\subsection*{The density response}

\textbf{Student.} The Boltzmann relation $n=n_0\exp(e\phi/T)$ contains one temperature. For hydrogen at $10$ mTorr with a Druyvesteyn distribution I would insert two thirds of the mean electron energy for $T$. Why should that fail?

\textbf{Lecturer.} The density responds to the potential through a different moment of the distribution. Let $e>0$ be the elementary charge, $u$ the kinetic energy and $\phi$ the electrostatic potential, and measure temperatures in energy units. Put $\phi=0$ at the potential maximum, which we call the centre and mark by a subscript 0 on densities and temperatures. The total energy $E=u-e\phi$ is then non-negative.

Our premise, called nonlocality, is that the distribution is stationary, isotropic and a function of $E$ alone: $f_0=F(u-e\phi)$, with the same $F$ at every point. Take $F$ non-negative, bounded and smooth for $E>0$, with $F$ and $F'$ decaying faster than any power. The density and the mean-energy temperature are defined by
\begin{equation}
n=\int_0^\infty u^{1/2}f_0\,du,\qquad
T_e=\frac{2}{3n}\int_0^\infty u^{3/2}f_0\,du .
\label{eq:moments}
\end{equation}
Differentiate the first integral and integrate by parts:
\begin{equation}
\frac{dn}{d\phi}=-e\int_0^\infty u^{1/2}F'(u-e\phi)\,du
=\frac{e}{2}\int_0^\infty u^{-1/2}F(u-e\phi)\,du .
\end{equation}
The boundary term $u^{1/2}F$ vanishes at both ends. Hence
\begin{equation}
\frac{dn}{d\phi}=\frac{en}{T_s},\qquad
\frac{1}{T_s}=\frac{1}{2n}\int_0^\infty u^{-1/2}f_0\,du ,
\label{eq:main}
\end{equation}
which defines the screening temperature $T_s$. Since $1/T_s$ is half the average of $1/u$, it weights slow electrons, whereas $T_e$ weights fast ones.

\textbf{Student.} But the electron pressure $nT_e$ must balance the electric force, and that balance contains $T_e$.

\textbf{Lecturer.} It contains the gradient of $T_e$ as well. The same integration by parts, applied to the second integral in \eqref{eq:moments}, gives $d(nT_e)/d\phi=en$. Expanding the product and using \eqref{eq:main},
\begin{equation}
\frac{dT_e}{d\phi}=e\left(1-\frac{T_e}{T_s}\right).
\label{eq:balance}
\end{equation}
Your substitution drops this gradient. For a Maxwellian, $F\propto e^{-E/T}$, the integrals give $T_s=T_e=T$ at every point, and the Boltzmann relation follows. For other $F$ the temperature stays inside the integral:
\begin{equation}
n(\phi)=n_0\exp\int_0^\phi\frac{e\,d\phi'}{T_s(\phi')} .
\label{eq:integrated}
\end{equation}

\textbf{Student.} What does $T_s$ have to do with screening?

\textbf{Lecturer.} Take immobile ions of density $n_0$ and a small negative potential depending on a coordinate $z$. With $\epsilon_0$ the vacuum permittivity, Poisson's equation linearises to
\begin{equation}
\frac{d^2\phi}{dz^2}=\frac{e(n-n_0)}{\epsilon_0}=\frac{\phi}{\lambda_s^2},\qquad
\lambda_s=\left(\frac{\epsilon_0T_{s0}}{e^2n_0}\right)^{1/2}.
\label{eq:screen}
\end{equation}
The disturbance decays over $\lambda_s$, the Debye length formed with $T_{s0}$.

\subsection*{Dimensionless groups and the shape of the distribution}

\textbf{Student.} A distribution with one energy scale has one temperature, by dimensional analysis. How can there be two?

\textbf{Lecturer.} Dimensional analysis leaves functions of dimensionless groups undetermined. Consider the family
\begin{equation}
F(E)=A\exp\left[-(E/W)^q\right],\qquad q>0,
\end{equation}
which is Maxwellian for $q=1$ and Druyvesteyn for $q=2$. The amplitude $A$ is fixed by $n_0$. The integrals then contain one density, $n_0$, two energies, $W$ and $e\phi$, and the number $q$. Therefore $n/n_0$, $T_s/W$ and $T_e/W$ are functions of $q$ and of the depth
\begin{equation}
x=-e\phi/W\ge0 .
\end{equation}
At fixed $x$ and $q$, both temperatures scale as $W$ and are independent of $n_0$, while $\lambda_s$ scales as $(W/n_0)^{1/2}$.

At the centre, substituting $(u/W)^q$ as the variable turns each moment into a gamma function. With $s=1/(2q)$,
\begin{equation}
T_{s0}=2W\frac{\Gamma(3s)}{\Gamma(s)},\qquad
T_{e0}=\frac{2W}{3}\frac{\Gamma(5s)}{\Gamma(3s)},\qquad
R\equiv\frac{T_{s0}}{T_{e0}}=\frac{3\,\Gamma(3s)^2}{\Gamma(s)\Gamma(5s)} .
\label{eq:centre}
\end{equation}

\textbf{Student.} Then $R$ is a factor of order one, and I lose little by ignoring it.

\textbf{Lecturer.} The ratio $R$ stays of order one at large $q$, but not at small $q$. For large $q$, where $F$ tends to a step ending at $W$, use $\Gamma(y)=\Gamma(1+y)/y$ and $\ln\Gamma(1+y)=-\gamma y+\pi^2y^2/12+O(y^3)$, with $\gamma$ Euler's constant. The linear terms cancel, and the quadratic ones sum to $(\pi^2/12)(18-1-25)s^2$, so
\begin{equation}
R=\frac53\left[1-\frac{\pi^2}{6q^2}+O(q^{-3})\right],\qquad q\to\infty .
\end{equation}
For small $q$ use Stirling's series, $\ln\Gamma(y)=(y-\frac12)\ln y-y+\frac12\ln2\pi+1/(12y)+O(y^{-3})$. The terms containing $\ln s$ cancel, and the $1/(12y)$ terms sum to $-2/(45s)$, leaving
\begin{equation}
R=\sqrt5\left(\frac{3^6}{5^5}\right)^{1/(2q)}\left[1-\frac{4q}{45}+O(q^2)\right],\qquad q\to0 .
\end{equation}
In this limit $T_{s0}/T_{e0}$ vanishes exponentially in $1/q$.

\textbf{Student.} Two limits do not exclude several crossings of $R=1$ between them.

\textbf{Lecturer.} Monotonicity excludes them. With $\psi=\Gamma'/\Gamma$ and $G(y)=y\psi(y)$, differentiation gives $s\,d\ln R/ds=2G(3s)-G(s)-G(5s)$. The series
\begin{equation}
G(y)=-1-\gamma y+\sum_{j=1}^\infty\frac{y^2}{j(j+y)}
\end{equation}
shows that $G$ is strictly convex for $y>0$, because each term of the sum is. Since $3s$ is the midpoint of $s$ and $5s$, the derivative is negative. Thus $R$ rises with $q$ from 0 to $5/3$, and the Maxwellian is the single crossover. The Druyvesteyn distribution has $T_{s0}=0.676\,W$, $T_{e0}=0.493\,W$ and $R=1.37$.

\subsection*{Shallow and deep potentials}

\textbf{Student.} Then I shall keep the exponential and put $T_{s0}$ in it.

\textbf{Lecturer.} That reproduces the first order in $x$. To find the next order, set $q=2$ from now on and define, with $t=u/W$,
\begin{equation}
I_a(x)=\int_0^\infty t^a e^{-(t+x)^2}dt .
\end{equation}
Equations \eqref{eq:moments} and \eqref{eq:main} become
\begin{equation}
\frac{n}{n_0}=\frac{I_{1/2}(x)}{I_{1/2}(0)},\qquad
g\equiv\frac{W}{T_s}=\frac{I_{-1/2}}{2I_{1/2}},\qquad
\frac{T_e}{W}=\frac{2I_{3/2}}{3I_{1/2}},
\label{eq:profile}
\end{equation}
and $g=-d\ln n/dx$. The $t$ derivative of $t^{1/2}e^{-(t+x)^2}$ integrates to zero, so $\frac12I_{-1/2}=2I_{3/2}+2xI_{1/2}$. Dividing by $I_{1/2}$ links the two temperatures:
\begin{equation}
g=2x+\frac{3T_e}{W}.
\label{eq:link}
\end{equation}
Equation \eqref{eq:balance} reads $d(T_e/W)/dx=gT_e/W-1$. Eliminating $T_e$ gives
\begin{equation}
\frac{dg}{dx}=g^2-2xg-1,\qquad
g(0)=g_0=\frac{\Gamma(1/4)}{2\Gamma(3/4)}=1.479.
\end{equation}
The initial slope is $g_0^2-1$, which is positive. For small $x$, therefore,
\begin{equation}
\begin{aligned}
T_s&=T_{s0}\left[1-\left(g_0-\frac{1}{g_0}\right)x+O(x^2)\right],\\
\ln\frac{n}{n_0}&=-g_0x-\frac{g_0^2-1}{2}x^2+O(x^3).
\end{aligned}
\end{equation}
The term $-g_0x$ equals $e\phi/T_{s0}$ and is your exponential. The next term shows that the density falls faster, because $T_s$ decreases away from the centre.

\textbf{Student.} A series about $x=0$ says nothing about a drop of several times $W/e$.

\textbf{Lecturer.} For large $x$, factor the integrand as $t^ae^{-x^2}e^{-2xt}e^{-t^2}$ and replace $e^{-t^2}$ by $1-t^2$, with an error of at most $t^4/2$. Integration term by term yields
\begin{equation}
I_a=\frac{\Gamma(a+1)\,e^{-x^2}}{(2x)^{a+1}}
\left[1-\frac{(a+1)(a+2)}{4x^2}+O(x^{-4})\right].
\end{equation}
Inserting this in \eqref{eq:profile}, with $I_{1/2}(0)=\Gamma(3/4)/2$, gives
\begin{equation}
\begin{aligned}
\frac{n}{n_0}&=\frac{\sqrt\pi\,e^{-x^2}}{\Gamma(3/4)\,(2x)^{3/2}}
\left[1-\frac{15}{16x^2}+O(x^{-4})\right],\\
T_s&=\frac{W}{2x}\left[1-\frac{3}{4x^2}+O(x^{-4})\right],\\
T_e&=\frac{W}{2x}\left[1-\frac{5}{4x^2}+O(x^{-4})\right].
\end{aligned}
\end{equation}

\textbf{Student.} Now $T_s/T_e=1+1/(2x^2)+O(x^{-4})$ tends to one. Has the Boltzmann relation come back?

\textbf{Lecturer.} The local distribution approaches $e^{-2xt}$, a Maxwellian of temperature $W/(2x)$. That temperature changes with depth, so \eqref{eq:integrated} produces the factor $e^{-x^2}$ in place of a simple exponential.

Define the crossover as the point where the leading forms of $T_s$, namely $W/g_0$ and $W/(2x)$, meet. This is $x_c=g_0/2$. Equation \eqref{eq:link} at the centre gives $g_0=3T_{e0}/W$, and so
\begin{equation}
-e\phi_c=\tfrac32T_{e0}.
\end{equation}
The crossover lies where the potential energy equals the central mean kinetic energy. There \eqref{eq:profile} gives $T_s=0.594\,T_{s0}$.

\subsection*{Low and high pressure}

\textbf{Student.} The gas pressure has not appeared. Collisions change an electron's energy, which works against your premise.

\textbf{Lecturer.} They introduce a third group, which we can derive in a relaxation model. Apply a weak potential $\phi_1\cos kz$ to a uniform Druyvesteyn plasma, and write the distribution to first order as $f_0(u)+f_1(u)\cos kz$. Since $u=E+e\phi$, its modulation at fixed total energy has the amplitude $f_1+e\phi_1f_0'$.

Assume a constant mean free path $\lambda$, with $k\lambda$ small, and let electrons of speed $v$ diffuse at fixed $E$ with coefficient $\lambda v/3$. Let $\kappa$ be the fraction of energy exchanged per collision. Assume that this exchange relaxes the distribution, at the rate $\kappa v/\lambda$, towards $(1+C\cos kz)f_0(u)$, where $C$ is fixed by conservation of electrons. The steady balance is
\begin{equation}
\frac{\lambda v}{3}k^2\left(f_1+e\phi_1f_0'\right)=-\frac{\kappa v}{\lambda}\left(f_1-Cf_0\right).
\label{eq:model}
\end{equation}
The speed cancels from the ratio of the two rates, leaving
\begin{equation}
K=\frac{3\kappa}{(k\lambda)^2},\qquad \lambda=\frac{k_BT_g}{P\sigma},
\end{equation}
for an ideal gas of pressure $P$, temperature $T_g$ in kelvin and momentum-transfer cross section $\sigma$, with $k_B$ Boltzmann's constant. At fixed gas properties $K$ scales as $(P/k)^2$.

Conservation of electrons makes the right side of \eqref{eq:model} integrate to zero with weight $u^{1/2}$, so the left side does too. Because $v\propto u^{1/2}$, these conditions read $\int uf_1\,du=C\int uf_0\,du$ and, after integration by parts, $\int uf_1\,du=e\phi_1\int f_0\,du$. Hence
\begin{equation}
C=\frac{e\phi_1}{T_c},\qquad
T_c=\frac{\int_0^\infty uf_0\,du}{\int_0^\infty f_0\,du}=\frac{W}{\sqrt\pi}.
\end{equation}
Equation \eqref{eq:model} now gives $f_1=(-e\phi_1f_0'+KCf_0)/(1+K)$. Integrate this with weight $u^{1/2}$ and write the density amplitude as $n_1=n_0e\phi_1/T_K$:
\begin{equation}
\frac{1}{T_K}=\frac{1}{1+K}\left(\frac{1}{T_{s0}}+\frac{K}{T_c}\right).
\label{eq:TK}
\end{equation}

\textbf{Student.} At high pressure, at least, I expect to recover $T_{e0}$.

\textbf{Lecturer.} The model gives $T_c=0.564\,W$, which lies between $T_{e0}$ and $T_{s0}$. With $\Delta=1/T_c-1/T_{s0}$, the two expansions of \eqref{eq:TK} are
\begin{equation}
\begin{aligned}
\frac{1}{T_K}&=\frac{1}{T_{s0}}+\Delta\left[K+O(K^2)\right], & K&\to0,\\
\frac{1}{T_K}&=\frac{1}{T_c}-\Delta\left[K^{-1}+O(K^{-2})\right], & K&\to\infty .
\end{aligned}
\end{equation}
The correction to the nonlocal response grows as $P^2$, and the correction to the high-pressure response falls as $P^{-2}$. At $K=1$ the response is midway between its limits, so the crossover pressure is $P_*=P/\sqrt K$. Together with the diffusion premise, the nonlocal regime of the model is $\sqrt{3\kappa}\ll k\lambda\ll1$.

\subsection*{Numbers for the hydrogen discharge}

\textbf{Student.} On which side of that crossover is $10$ mTorr?

\textbf{Lecturer.} Take a model hydrogen gas with the assumed values $T_g=300$ K, $\sigma=1.5 \times 10^{-19}\ \mathrm{m^2}$ and $\kappa=0.005$, and an assumed length $1/k=5$ cm. Then $\lambda=2.07$ cm, and $k\lambda=0.41$ lies between $\sqrt{3\kappa}=0.12$ and 1. We obtain $K=0.087$ and $P_*=34$ mTorr, so the model is on the nonlocal side. Elastic recoil of electrons of mass $m_e$ on molecules of mass $M=2$ amu would by itself give $\kappa=2m_e/M$ and move the crossover to $102$ mTorr.

Assume also $T_{e0}=3$ eV and $n_0=10^{16}\ \mathrm{m^{-3}}$. Equation \eqref{eq:centre} gives $W=6.08$ eV and $T_{s0}=4.11$ eV, while $T_c=3.43$ eV. The response temperature is $T_K=4.05$ eV, which is $1.6$ percent below $T_{s0}$; your first choice, $T_{e0}$, is $27$ percent below it. The screening length \eqref{eq:screen} is $0.151$ mm, against $0.129$ mm with $T_{e0}$. The crossover in depth lies at a drop of $4.50$ V.

\textbf{Student.} Those temperatures describe a weak perturbation. How far off are the two exponentials for a finite drop?

\textbf{Lecturer.} For finite drops we return to the premise that one Druyvesteyn function $F(E)$ holds at all points and energies. Equations \eqref{eq:profile} and \eqref{eq:link} then give the following values.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$-\phi$ (V) & $x$ & $T_s$ (eV) & $T_e$ (eV) & $n/n_0$ & $e^{e\phi/T_{e0}}$ & $e^{e\phi/T_{s0}}$\\
\hline
$1$ & $0.164$ & $3.62$ & $2.74$ & $0.771$ & $0.717$ & $0.784$\\
$3$ & $0.493$ & $2.86$ & $2.31$ & $0.413$ & $0.368$ & $0.482$\\
$6$ & $0.986$ & $2.12$ & $1.83$ & $0.121$ & $0.135$ & $0.232$\\
$12$ & $1.97$ & $1.34$ & $1.24$ & $0.00314$ & $0.0183$ & $0.0540$\\
\hline
\end{tabular}
\end{center}

The exponential with $T_{s0}$ has the correct initial slope and overestimates the density in every row. The exponential with $T_{e0}$ underestimates it in the first two rows and overestimates it in the last two, because $T_s$ starts above $T_{e0}$ and falls below it. At a drop of $12$ V, the exponential with $T_{e0}$ is too large by a factor of $5.8$, and the one with $T_{s0}$ by a factor of $17$.

Could any single temperature describe the density over the whole drop? The figure shows $n/n_0$ from \eqref{eq:profile} for $T_{e0}=3$ eV on a logarithmic axis, where each Boltzmann exponential is a straight line, and marks the crossover in depth at $4.50$ V. The Druyvesteyn density starts tangent to the line for $T_{s0}$, crosses the line for $T_{e0}$ between $3$ and $6$ V, and keeps bending downward as $T_s$ falls, so no straight line can follow it.

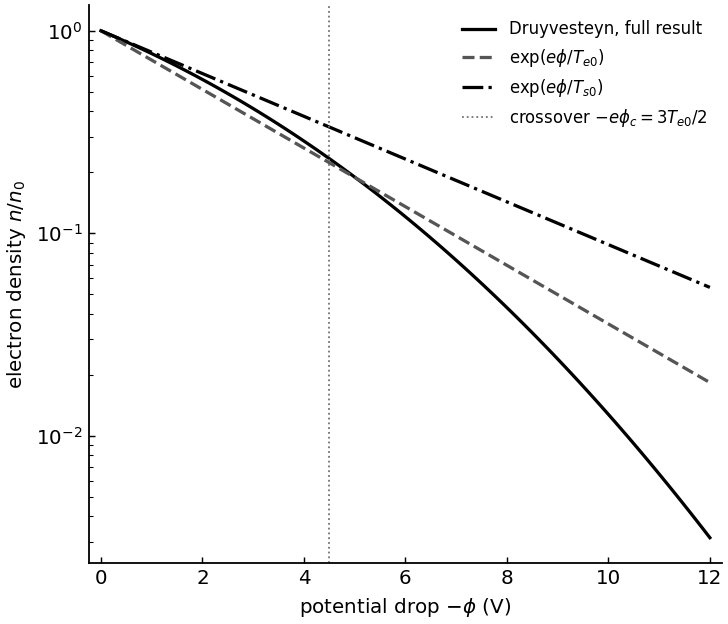

